**Student:** The coupled-cluster Lagrangian turns the ground-state equations into a stationarity condition. I don't see why it should also generate dynamics. Hamilton's equations need coordinates and conjugate momenta, and I have amplitudes and multipliers.

**Lecturer:** The amplitudes will be the coordinates, and the multipliers, times $i\hbar$, the momenta. We need four premises. First, $N$ electrons move among fixed nuclei and are described in a finite, orthonormal, time-independent set of spin orbitals, with a normalised reference determinant $|0\rangle$. Second, the Hamiltonian $H(t)$ is Hermitian and differentiable in the time $t$. Third, we choose a fixed set of excitation operators $\tau_\mu$, each moving one or more electrons from occupied to virtual orbitals and producing a different determinant $|\mu\rangle=\tau_\mu|0\rangle$. They satisfy

$$[\tau_\mu,\tau_\nu]=0,\qquad \langle 0|\tau_\mu=0,\qquad \langle\mu|\nu\rangle=\delta_{\mu\nu}. \tag{1}$$

The set may be truncated, for instance to singles and doubles. I call it complete if $|0\rangle$ and the $|\mu\rangle$ span the whole state space. The fourth premise is an action principle, which I will state once we have the states.

**Student:** Those operators are built from fermion operators. Why do they commute?

**Lecturer:** Each is a product of creators of virtual orbitals and equally many annihilators of occupied orbitals. No orbital is both occupied and virtual, so all these factors anticommute. Moving one even product past another gives an even number of sign changes. Each $\tau_\mu$ also raises the excitation rank, so a product of more than $N$ of them vanishes: they are nilpotent.

Now introduce complex amplitudes $z_\mu(t)$ and multipliers $\lambda_\mu(t)$, and define

$$T=\sum_\mu z_\mu\tau_\mu,\qquad \Lambda=\sum_\mu\lambda_\mu\tau_\mu^\dagger,$$

$$|\Psi\rangle=e^{T}|0\rangle,\qquad \langle\tilde\Psi|=\langle 0|(1+\Lambda)e^{-T}. \tag{2}$$

The expectation value of an operator $A$ is defined as $\langle A\rangle=\langle\tilde\Psi|A|\Psi\rangle$. With $\bar H=e^{-T}He^{T}$, the coupled-cluster Lagrangian is

$$L(z,\lambda,t)=\langle H\rangle=\langle 0|\bar H|0\rangle+\sum_\mu\lambda_\mu\langle\mu|\bar H|0\rangle. \tag{3}$$

The exponential series terminate, so $L$ is a polynomial in the $z_\mu$ and $\lambda_\mu$.

**Student:** Your bra is not the adjoint of your ket, and you haven't divided by their overlap. Don't you have to prove that the motion preserves it?

**Lecturer:** The parametrisation fixes the overlap before any equation of motion is imposed. The exponentials cancel, and (1) gives $\langle\mu|0\rangle=0$, so

$$\langle\tilde\Psi|\Psi\rangle=\langle 0|(1+\Lambda)|0\rangle=1+\sum_\mu\lambda_\mu\langle\mu|0\rangle=1. \tag{4}$$

This holds along every path, whether or not that path solves the equations we are about to derive.

**Student:** Then what selects the path?

**Lecturer:** The fourth premise. The action

$$S=\int_{t_a}^{t_b}\langle\tilde\Psi|\left(i\hbar\frac{d}{dt}-H\right)|\Psi\rangle\,dt \tag{5}$$

is to be stationary under independent variations of all $z_\mu$ and $\lambda_\mu$, with $\delta z_\mu=0$ at both ends. We work on an interval in which these parameters are finite and continuously differentiable. Their complex conjugates do not occur in $S$, so derivatives with respect to them are ordinary complex derivatives.

**Student:** The time derivative of an operator exponential should give an infinite series of commutators.

**Lecturer:** Those commutators vanish here. Write a dot for $d/dt$. Both $T$ and $\dot T$ are combinations of the commuting $\tau_\mu$, so $[T,\dot T]=0$ and $de^{T}/dt=e^{T}\dot T$. Therefore

$$\langle\tilde\Psi|\frac{d}{dt}|\Psi\rangle=\langle 0|(1+\Lambda)\dot T|0\rangle=\sum_\nu\dot z_\nu\Big(\langle 0|\nu\rangle+\sum_\mu\lambda_\mu\langle\mu|\nu\rangle\Big)=\sum_\mu\lambda_\mu\dot z_\mu ,$$

and the action becomes

$$S=\int_{t_a}^{t_b}\Big(i\hbar\sum_\mu\lambda_\mu\dot z_\mu-L\Big)dt. \tag{6}$$

Vary it, and integrate the term $i\hbar\lambda_\mu\,\delta\dot z_\mu$ by parts. The boundary term vanishes because $\delta z_\mu$ is zero at the ends, leaving

$$\delta S=\int_{t_a}^{t_b}\sum_\mu\left[\delta\lambda_\mu\left(i\hbar\dot z_\mu-\frac{\partial L}{\partial\lambda_\mu}\right)+\delta z_\mu\left(-i\hbar\dot\lambda_\mu-\frac{\partial L}{\partial z_\mu}\right)\right]dt .$$

The variations are arbitrary inside the interval, so each round bracket must vanish, by the fundamental lemma of the calculus of variations.

**Student:** I still need those derivatives as matrix elements.

**Lecturer:** The derivative with respect to $\lambda_\mu$ can be read off (3). For the other, commutativity gives $\partial e^{\pm T}/\partial z_\mu=\pm\tau_\mu e^{\pm T}=\pm e^{\pm T}\tau_\mu$, so

$$\frac{\partial\bar H}{\partial z_\mu}=-\tau_\mu\bar H+\bar H\tau_\mu=[\bar H,\tau_\mu].$$

The time-dependent coupled-cluster equations are then

$$i\hbar\dot z_\mu=\frac{\partial L}{\partial\lambda_\mu}=\langle\mu|\bar H|0\rangle, \tag{7}$$

$$-i\hbar\dot\lambda_\mu=\frac{\partial L}{\partial z_\mu}=\langle 0|(1+\Lambda)[\bar H,\tau_\mu]|0\rangle. \tag{8}$$

Equation (7) contains no multipliers and can be solved first. Equation (8) is then a linear, inhomogeneous equation for them. If you set $p_\mu=i\hbar\lambda_\mu$, the pair reads

$$\dot z_\mu=\frac{\partial L}{\partial p_\mu},\qquad \dot p_\mu=-\frac{\partial L}{\partial z_\mu}. \tag{9}$$

These are Hamilton's canonical equations on a complex phase space.

**Student:** With something called a Lagrangian sitting where the Hamiltonian belongs?

**Lecturer:** $L$ is a Lagrangian in the sense of Lagrange multipliers: in (3) the $\lambda_\mu$ attach the constraints $\langle\mu|\bar H|0\rangle=0$ to the energy $\langle 0|\bar H|0\rangle$. The Lagrangian in the mechanical sense is the integrand of (6), $\sum_\mu p_\mu\dot z_\mu-L$, in which $L$ is the Hamilton function. For static $H$, setting the left sides of (7) and (8) to zero gives the stationary amplitude and multiplier equations. A stationary coupled-cluster solution is thus an equilibrium point of this mechanical system.

**Student:** But with a truncated set, (7) imposes just some projections of the Schrödinger equation. I would expect the energy to drift.

**Lecturer:** Let us calculate it. For two functions on phase space, define the Poisson bracket

$$\{f,g\}=\frac{1}{i\hbar}\sum_\mu\left(\frac{\partial f}{\partial z_\mu}\frac{\partial g}{\partial\lambda_\mu}-\frac{\partial f}{\partial\lambda_\mu}\frac{\partial g}{\partial z_\mu}\right),$$

so that $\{z_\mu,p_\nu\}=\delta_{\mu\nu}$. The chain rule, with (7) and (8), gives for any $f(z,\lambda,t)$

$$\frac{df}{dt}=\sum_\mu\left(\frac{\partial f}{\partial z_\mu}\dot z_\mu+\frac{\partial f}{\partial\lambda_\mu}\dot\lambda_\mu\right)+\frac{\partial f}{\partial t}=\{f,L\}+\frac{\partial f}{\partial t}.$$

Take $f=L$. The bracket $\{L,L\}$ vanishes term by term. Since the reference and the $\tau_\mu$ are fixed, the explicit time dependence of $L$ is that of $H$. Hence

$$\frac{dL}{dt}=\langle\tilde\Psi|\frac{\partial H}{\partial t}|\Psi\rangle. \tag{10}$$

For static $H$ the energy $L$ is constant. Completeness was never used, so this holds at every truncation level, provided $T$ and $\Lambda$ run over the same set.

**Student:** You call $L$ an energy, but nothing you have said makes it real.

**Lecturer:** The premises do not require it to be real. Equation (10) is an equation between complex numbers, so for static $H$ the real and imaginary parts are separately constant. Reality follows if the set is complete and the bra starts as the adjoint of the ket, up to normalisation. To prove that, we recover the Schrödinger equation.

**Student:** You can't. By (1), your ket has $\langle 0|\Psi\rangle=1$ at all times, so it lacks even the phase factor of a stationary state.

**Lecturer:** Then multiply the ket by $e^{z_0(t)}$ and the bra by $e^{-z_0(t)}$. Expectation values are unchanged, and the integrand of (6) gains the total derivative $i\hbar\dot z_0$, which does not affect (7) or (8). We are free to choose

$$i\hbar\dot z_0=\varepsilon,\qquad \varepsilon=\langle 0|\bar H|0\rangle.$$

For a complete set, the resolution of the identity and (7) give

$$\bar H|0\rangle=\varepsilon|0\rangle+\sum_\mu|\mu\rangle\langle\mu|\bar H|0\rangle=(\varepsilon+i\hbar\dot T)|0\rangle. \tag{11}$$

It follows that

$$i\hbar\frac{d}{dt}\left(e^{z_0}|\Psi\rangle\right)=e^{z_0}e^{T}(\varepsilon+i\hbar\dot T)|0\rangle=e^{z_0}e^{T}\bar H|0\rangle=H\,e^{z_0}|\Psi\rangle .$$

For the bra, differentiation gives

$$-i\hbar\frac{d}{dt}\left(e^{-z_0}\langle\tilde\Psi|\right)=e^{-z_0}\langle\chi|e^{-T},\qquad \langle\chi|=\langle 0|\left[-i\hbar\dot\Lambda+(1+\Lambda)(\varepsilon+i\hbar\dot T)\right].$$

By (11), $\langle\chi|0\rangle=\langle 0|(1+\Lambda)\bar H|0\rangle$. For the other components, commute $\tau_\mu$ past $\dot T$, then use (11) and (8):

$$\langle\chi|\mu\rangle=-i\hbar\dot\lambda_\mu+\langle 0|(1+\Lambda)\tau_\mu\bar H|0\rangle=\langle 0|(1+\Lambda)\bar H|\mu\rangle .$$

Completeness now gives $\langle\chi|=\langle 0|(1+\Lambda)\bar H$, so the right side of the bra equation is $e^{-z_0}\langle\tilde\Psi|H$. That is the adjoint Schrödinger equation. Because $H$ is Hermitian, a rescaled bra and ket that start as adjoints remain adjoints, and $L$ is then real.

**Student:** Show me a Rabi oscillation, then. I don't see one in the nonlinear equation (7).

**Lecturer:** Take a two-level model of H₂ with the bond perpendicular to the $xy$ plane. By assumption its state space consists of a ${}^1\Sigma_g^+$ ground state $|0\rangle$ at energy zero and one ${}^1\Pi_u$ component $|1\rangle$ at energy $\Delta$, with angular momentum $+\hbar$ about the bond. The single operator $\tau=|1\rangle\langle 0|$ satisfies (1) and $\tau^2=0$. These are the algebraic properties the derivation used, and the set is complete in this space.

From $t=0$, apply a resonant, circularly polarised field $\mathbf F=F_0(\cos\omega t,\sin\omega t,0)$, with $\hbar\omega=\Delta$. We take electric-dipole coupling. With $D_\pm=D_x\pm iD_y$ for the dipole operator $\mathbf D$, it is

$$-\mathbf D\cdot\mathbf F=-\tfrac12F_0\left(D_+e^{-i\omega t}+D_-e^{i\omega t}\right).$$

The operators $D_\pm$ change the axial angular momentum by $\pm\hbar$, so the elements that survive in our space are $\langle 1|D_+|0\rangle$ and its conjugate. Choose the phase of $|1\rangle$ so that $\langle 1|D_+|0\rangle=-d$ with $d>0$. In the basis $|0\rangle,|1\rangle$,

$$H=\begin{pmatrix}0&v^*\\ v&\Delta\end{pmatrix},\qquad v=\tfrac12\hbar\Omega\,e^{-i\omega t},\qquad \hbar\Omega=dF_0 .$$

Since $e^{\pm T}=1\pm z\tau$, the ket has components $(1,z)$ and the bra $(1-\lambda z,\lambda)$. Multiplying out,

$$L=v^*z+\lambda\left(v+\Delta z-v^*z^2\right), \tag{12}$$

and the canonical equations are

$$i\hbar\dot z=v+\Delta z-v^*z^2,\qquad -i\hbar\dot\lambda=v^*+\lambda\left(\Delta-2v^*z\right).$$

Start in the ground state, $z=\lambda=0$. Substitute $z=-ie^{-i\omega t}u$, $\lambda=ie^{i\omega t}w$ and $\theta=\Omega t/2$. The terms in $\Delta$ cancel at resonance, leaving

$$\frac{du}{d\theta}=1+u^2,\qquad \frac{dw}{d\theta}=1-2uw .$$

The first gives $u=\tan\theta$. The second then becomes $d(w\sec^2\theta)/d\theta=\sec^2\theta$, so $w=\sin\theta\cos\theta$. The upper-state population is

$$P=\langle\tilde\Psi|1\rangle\langle 1|\Psi\rangle=\lambda z=uw=\sin^2\frac{\Omega t}{2}. \tag{13}$$

That is the Rabi formula. The lower-state population is $1-\lambda z$, in agreement with (4).

**Student:** Your amplitude diverges at $\Omega t=\pi$, however weak the field is.

**Lecturer:** At that instant the lower state is empty, and $e^{z_0}e^{T}|0\rangle$ with finite parameters cannot represent a state orthogonal to $|0\rangle$. Our premise of finite amplitudes therefore restricts this solution to $0\le t<\pi/\Omega$.

Within that interval we can check (10). The coupling terms of (12) sum to $\tfrac{i}{2}\hbar\Omega\,[w(1+u^2)-u]=0$, so

$$L=\Delta\,\lambda z=\Delta\sin^2\frac{\Omega t}{2}. \tag{14}$$

Independently, differentiate (12) at fixed $z$ and $\lambda$, using $\dot v=-i\omega v$:

$$\left\langle\frac{\partial H}{\partial t}\right\rangle=i\omega\left[v^*z(1-\lambda z)-\lambda v\right]=\frac{\Delta\,\Omega}{2}\left[u(1-uw)+w\right]=\frac{\Delta\,\Omega}{2}\sin\Omega t. \tag{15}$$

This is the time derivative of (14), as (10) requires.

**Student:** Put in numbers, and then switch the field off. I want to see the energy stay put.

**Lecturer:** Assume for the model a gap $\Delta$ of 12 eV and a dipole $d=e\ell$, where $e$ is the elementary charge and $\ell$ is an assumed length of 0.5 Å. Apply a field $F_0$ of 0.5 V/nm. Then $\hbar\Omega$ is 25 meV, and the field is weak in the sense that $\hbar\Omega/\Delta$ is 0.00208. The inversion time $\pi/\Omega$ is 82.7 fs.

Stop earlier, at a time $t_1$ of 50 fs. There $|z|$ is 1.40 and $|\lambda|$ is 0.473, so the model's upper-state population is 0.661. By (14), $L$ is 7.93 eV. The power (15) just before switch-off is 0.216 eV/fs, and its numerical integral from zero to $t_1$ is 7.93 eV, equal to the energy gained.

The amplitude $|z|$ climbs ever more steeply towards its divergence at 82.7 fs, while the multiplier $|\lambda|$ turns over at 41.4 fs and falls. Their product, the population $P$, therefore follows the Rabi formula (13) and never exceeds one. All three are plotted against time for the resonant field with $\hbar\Omega$ of 25 meV, and beyond the line at $t_1$ they show what would happen if we left the field on.

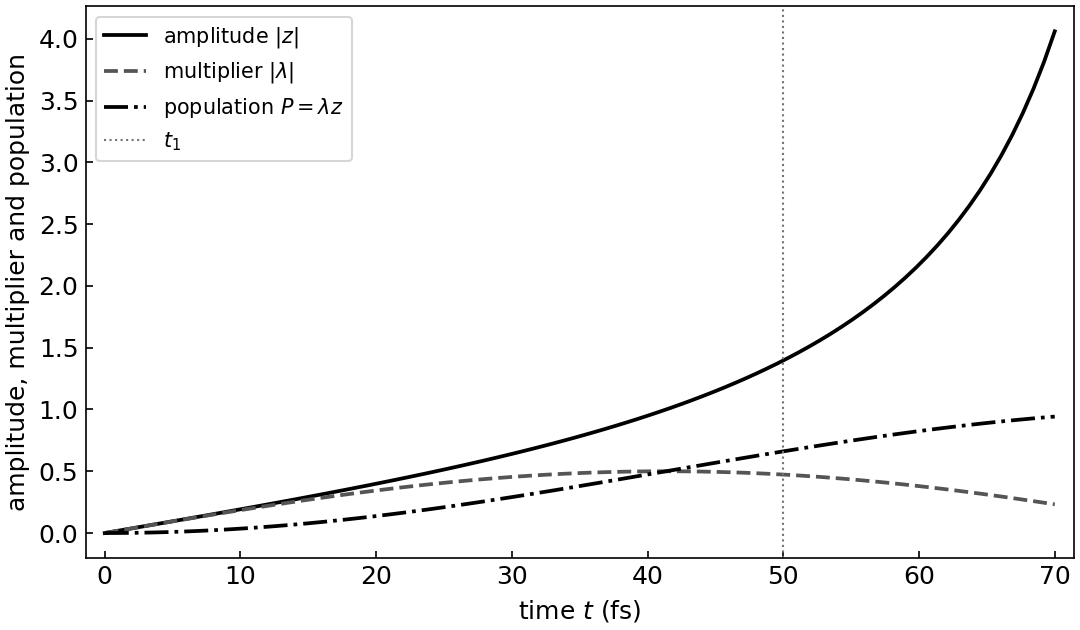

Removing the field causes no jump in $L$, because the coupling terms sum to zero. Afterwards $v=0$, and the canonical equations give

$$z(t)=z(t_1)\,e^{-i\omega(t-t_1)},\qquad \lambda(t)=\lambda(t_1)\,e^{i\omega(t-t_1)}.$$

Coordinate and momentum keep rotating in opposite senses in the complex plane, their product is constant, and $L=\Delta\,\lambda z$ stays at 7.93 eV.